Dear colleague,

In a model where a dithiol leaves gold once both of its gold–sulfur anchors are open, and an open anchor can reclose while the other still holds, the second anchor lengthens the mean residence time. The problem below puts a number on this gain and extends it to a third anchor.

## Problem

A model dithiol is bound to gold by two equivalent gold–sulfur anchors. Each closed anchor opens independently at the assumed rate $k$ = 0.01 s⁻¹. Each open anchor recloses independently at rate $xk$, with $x$ = 1000, while at least one other anchor is closed. All rates are constant in time. The molecule starts with every anchor closed, and it leaves for good when its last closed anchor opens.

1. Find the mean time to detachment and the gain over a single anchor with the same $k$.
2. Find the further gain from a third anchor with the same $k$ and $x$.

## Solution

**One recursion for every case.** Let $N$ be the number of anchors and $D_n$ the mean time to pass for the first time from $n$ closed anchors to $n-1$. With $n$ closed, the opening rate is $nk$ and the reclosing rate is $(N-n)xk$. After a reclosure the molecule must first return to $n$, which takes $D_{n+1}$ on average, and then still needs $D_n$. Hence

$$D_n=\frac{1+(N-n)xk\,(D_{n+1}+D_n)}{nk+(N-n)xk}.$$

Multiplying by the denominator and cancelling the common term in $D_n$ gives

$$nk\,D_n=1+(N-n)xk\,D_{n+1}.$$

For $n=N$ the last term is absent. The mean lifetime is $\tau_N=D_N+\dots+D_1$, so a single anchor has $\tau_1=1/k$ = 100 s.

**Two anchors.** The recursion gives

$$D_2=\frac{1}{2k},\qquad D_1=\frac1k+\frac{x}{2k},\qquad \tau_2=\frac{3+x}{2k}.$$

With the data, $D_2$ = 50 s and $D_1$ = 5.010 × 10⁴ s. Their sum is

$\tau_2$ = **5.015 × 10⁴ s**.

The gain is the dimensionless ratio $\tau_2/\tau_1=(3+x)/2$ = **501.5**.

**Three anchors.** Now

$$D_3=\frac{1}{3k},\qquad D_2=\frac{3+x}{6k},\qquad D_1=\frac{3+3x+x^2}{3k}.$$

Over the common denominator $6k$ the sum is

$$\tau_3=\frac{2+(3+x)+(6+6x+2x^2)}{6k}=\frac{11+7x+2x^2}{6k}.$$

With the same $k$ and $x$, $\tau_3$ = **3.345 × 10⁷ s**. The further gain is

$$\frac{\tau_3}{\tau_2}=\frac{11+7x+2x^2}{3(3+x)},$$

which equals **667.0**.

**Scaling.** For $x\gg1$ the leading terms are

$$\frac{\tau_2}{\tau_1}\to\frac{x}{2},\qquad \frac{\tau_3}{\tau_2}\to\frac{2x}{3}.$$

Each of these two added anchors therefore multiplies the lifetime by a factor of order $x$. The lifetimes in seconds rest on the assumed $k$, whereas both gains depend on $x$ alone: $k$ cancels from the ratios.

The lifetime with two anchors settles onto a line proportional to $x$, and the lifetime with three anchors onto a steeper one proportional to $x^2$; at small $x$ both lie above these limits. Plotted are the full results for $\tau_2/\tau_1$ and $\tau_3/\tau_1$ against $x$, valid for any $k$, together with their leading terms $x/2$ and $x^2/3$. The vertical line marks the problem's value, $x$ = 1000.

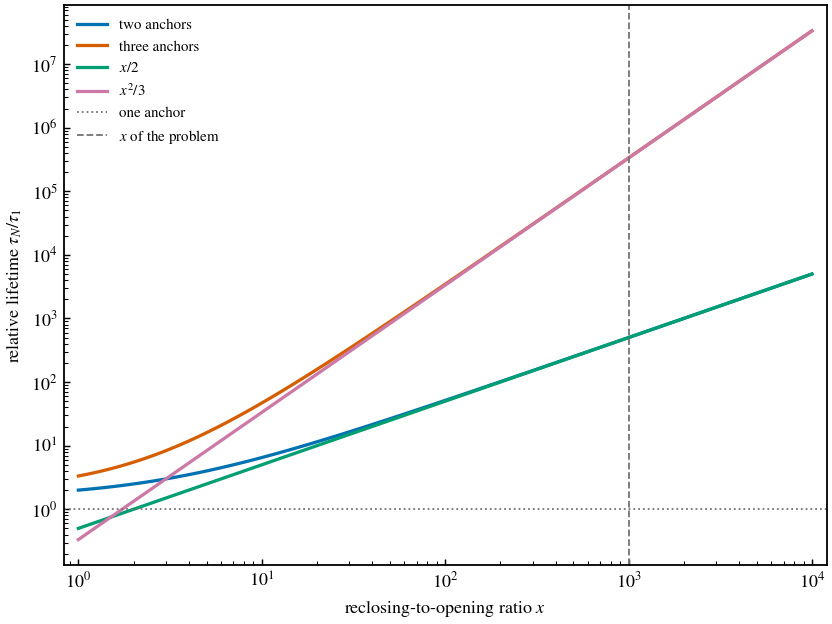

